# Peak current of the human-body network into a short

The human-body network is taken here as a capacitor $C$, charged to $V_0>0$, that discharges through a resistor $R$ and an inductance $L$ in series. The load is a short. With decay rates $s_1>s_2>0$, the current peaks at

$$t_p=\frac{\ln(s_1/s_2)}{s_1-s_2},\qquad I_p=\frac{V_0}{L s_1}\left(\frac{s_2}{s_1}\right)^{s_2/(s_1-s_2)}<\frac{V_0}{R}.$$

The comments below supply the steps behind each part of this statement.

**1. Premises and signs.**
The elements $R$, $L$ and $C$ are positive, constant and lumped. The switch closes at $t=0$ and has no resistance of its own, and the short has zero voltage across it. Let $v(t)$ be the capacitor voltage, and count the current $i(t)$ positive when it leaves the positive plate. The charge $Cv$ then falls at the rate $i$, and the capacitor voltage equals the sum of the drops across $L$ and $R$:

$$i=-C\frac{dv}{dt},\qquad v=L\frac{di}{dt}+Ri.$$

The minus sign in the first relation belongs to this choice of direction. Differentiating the second relation and inserting the first gives

$$L\frac{d^2i}{dt^2}+R\frac{di}{dt}+\frac{i}{C}=0.$$

**2. Two initial conditions.**
A second-order equation needs two data. Before the switch closes the current is zero. A jump of the current would require an unbounded voltage across $L$, while the voltages in this circuit are bounded, so $i(0)=0$. The resistor therefore has no drop at $t=0^+$, and the whole of $V_0$ lies across the inductance:

$$i(0)=0,\qquad \left.\frac{di}{dt}\right|_{0^+}=\frac{V_0}{L}.$$

The initial voltage enters the current problem through this slope.

**3. Decay rates: where $s_1$ and $s_2$ come from.**
Inserting $i\propto e^{-st}$ into the differential equation and dividing by $L$ and the exponential gives

$$s^2-\frac{R}{L}s+\frac{1}{LC}=0,$$

$$s_{1,2}=\frac{R}{2L}\pm\sqrt{\frac{R^2}{4L^2}-\frac{1}{LC}}.$$

The upper sign belongs to $s_1$. The roots are real and distinct when $R^2C>4L$, which is assumed from here on. Comparing the quadratic with $(s-s_1)(s-s_2)$ yields

$$s_1+s_2=\frac{R}{L},\qquad s_1s_2=\frac{1}{LC}.$$

Both the sum and the product are positive, so both real roots are positive. Because the trial function was written with a minus sign in its exponent, $s_1$ and $s_2$ are rates of decay.

**4. The current as a difference of exponentials: fixing the constants.**
For distinct roots the general solution of this linear equation is $i=Ae^{-s_2t}+Be^{-s_1t}$. The condition $i(0)=0$ gives $B=-A$. The initial slope is then $A(s_1-s_2)$, and equating it to $V_0/L$ gives

$$i(t)=\frac{V_0}{L(s_1-s_2)}\left(e^{-s_2t}-e^{-s_1t}\right).$$

Since $s_1>s_2$, the first exponential exceeds the second for every $t>0$. The current is therefore positive throughout the discharge, a fact needed again in comment 8.

**5. The peak time $t_p$: one stationary point, and a maximum.**
Differentiate and take out the faster exponential:

$$\frac{di}{dt}=\frac{V_0e^{-s_1t}}{L(s_1-s_2)}\left[s_1-s_2e^{(s_1-s_2)t}\right].$$

The factor in front of the bracket is positive. The bracket starts at $s_1-s_2>0$ and decreases strictly without lower bound, so it crosses zero once. The crossing satisfies

$$e^{(s_1-s_2)t_p}=\frac{s_1}{s_2},$$

and its logarithm is the stated $t_p$. The current rises before $t_p$ and falls after it. The stationary point is thus the maximum over the whole discharge, and no second derivative is needed to establish this.

**6. The peak current: how the difference of rates leaves the prefactor.**
The stationary condition relates the two exponentials at the peak:

$$e^{-s_1t_p}=\frac{s_2}{s_1}e^{-s_2t_p}.$$

Their difference is consequently

$$e^{-s_2t_p}-e^{-s_1t_p}=\frac{s_1-s_2}{s_1}e^{-s_2t_p}.$$

The factor $s_1-s_2$ cancels the same factor in the denominator of $i(t)$, which leaves

$$I_p=\frac{V_0}{Ls_1}e^{-s_2t_p}.$$

For the remaining exponential, use $-\ln(s_1/s_2)=\ln(s_2/s_1)$:

$$e^{-s_2t_p}=\exp\left[\frac{s_2}{s_1-s_2}\ln\frac{s_2}{s_1}\right]=\left(\frac{s_2}{s_1}\right)^{s_2/(s_1-s_2)}.$$

Inserting this into the preceding expression for $I_p$ gives the peak current stated at the top.

**7. The rate $s_1$ in the denominator: the labels carry no physics.**
The formula seems to favour the faster rate. Splitting one power of $s_2/s_1$ off the exponent removes that impression. Since

$$\frac{s_1}{s_1-s_2}=1+\frac{s_2}{s_1-s_2},$$

the same peak can be written as

$$I_p=\frac{V_0}{Ls_2}\left(\frac{s_2}{s_1}\right)^{s_1/(s_1-s_2)}.$$

This is what the original formula becomes when the labels 1 and 2 are exchanged. A prefactor with $s_2$ therefore requires an exponent with $s_1$ in its numerator; mixing the two forms changes the result by a factor $s_1/s_2$ or its inverse.

**8. The upper bound $V_0/R$: a proof from the circuit.**
At the peak $di/dt=0$, so the inductance has no voltage across it. The voltage relation of comment 1 reduces to

$$RI_p=v(t_p).$$

Because $i>0$ for $t>0$, the relation $dv/dt=-i/C$ makes the capacitor voltage fall from the start. Hence $v(t_p)<V_0$, and division by $R$ gives $I_p<V_0/R$. The shortfall $V_0-RI_p$ is the voltage that the capacitor has lost by the time of the peak.

**9. The peak also has a lower bound.**
Set $r=s_2/s_1$, so that $0<r<1$. With $R=L(s_1+s_2)$, the peak relative to $V_0/R$ depends on this ratio alone:

$$f(r)=\frac{RI_p}{V_0}=(1+r)\,r^{r/(1-r)}.$$

Its logarithm is $\ln(1+r)+r\ln r/(1-r)$. Differentiation gives

$$\frac{d\ln f}{dr}=\frac{1}{1+r}+\frac{\ln r+1-r}{(1-r)^2}=\frac{g(r)}{(1-r)^2},$$

$$g(r)=\ln r+\frac{2(1-r)}{1+r}.$$

The sign of $g$ follows from its own derivative,

$$\frac{dg}{dr}=\frac1r-\frac{4}{(1+r)^2}=\frac{(1-r)^2}{r(1+r)^2}>0,$$

together with $g(1)=0$. Thus $g<0$ for $0<r<1$, and $f$ decreases strictly with $r$.

At the lower end $r\ln r\to0$, so $f\to1$. At the upper end $\ln r/(1-r)\to-1$, so $f\to2/e$. Under the premise of real, distinct rates,

$$\frac{2}{e}\frac{V_0}{R}<I_p<\frac{V_0}{R}.$$

The lower limit belongs to the approach of equal rates, $R^2C\to4L$ from above.

**10. Enlarged source capacitance: which way the peak moves.**
Let a tester add a capacitance $C_x>0$ in parallel with the nominal source capacitor $C_0$, ahead of $R$ and $L$, and let both be charged to $V_0$. The network keeps its form, with $C=C_0+C_x$. Dividing the product of the rates by the square of their sum gives

$$\frac{r}{(1+r)^2}=\frac{L}{R^2C}.$$

The left side has the derivative $(1-r)/(1+r)^3>0$, so it increases with $r$ on $0<r<1$. At fixed $R$ and $L$, a larger $C$ therefore means a smaller $r$. By comment 9 this raises $f$, and with $V_0$ fixed it raises $I_p$. The bound $V_0/R$ contains no capacitance and remains in place. If $R^2C_0>4L$ held for the nominal source, it also holds for the enlarged one.

**11. A model tester: numerical illustration.**
Consider a model tester charged to $V_0=$ 2000 V. Its assumed parameters are $R=$ 1500 Ω, $L=$ 7.5 µH, $C_0=$ 100 pF and $C_x=$ 60 pF. The source capacitance is then $C=$ 160 pF, and

$$\frac{R^2C}{4L}=12>1,$$

so the rates are real and distinct. The root formula of comment 3 and the peak formulas give:

| Quantity | Value |
|---|---|
| $s_1$ | 196 µs⁻¹ |
| $s_2$ | 4.26 µs⁻¹ |
| $t_p$ | 20.0 ns |
| $I_p$ | 1.251 A |
| $V_0/R$ | 1.333 A |

At the peak the capacitor voltage is $RI_p=$ 1877 V. It has fallen by 123 V since the switch closed, and this loss accounts for the gap between $I_p$ and $V_0/R$.

With $C_x$ removed and the other parameters unchanged, the same formulas give a peak of 1.221 A. In this model the added source capacitance thus raises the peak current by 2.51 percent, while the peak stays below $V_0/R$.

The peak current climbs from close to its lower bound $2V_0/(eR)$ towards $V_0/R$ as the source capacitance $C$ grows. The curve shows $I_p$ for real, distinct rates, with $V_0=$ 2000 V, $R=$ 1500 Ω and $L=$ 7.5 µH held fixed. The vertical line marks the enlarged source capacitance of the model tester, 160 pF.

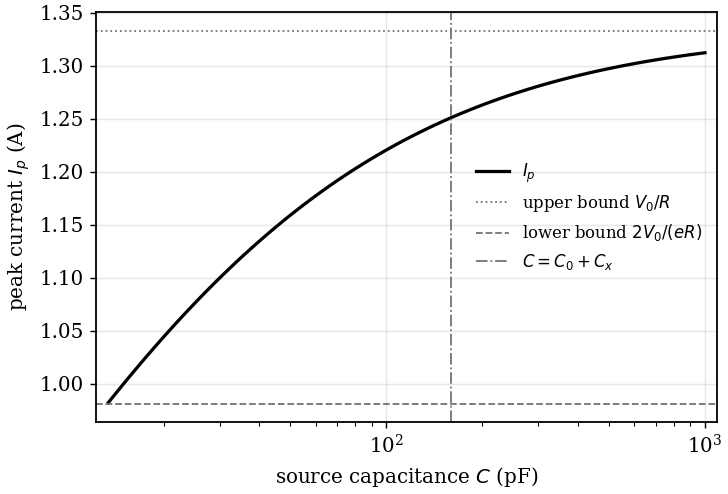

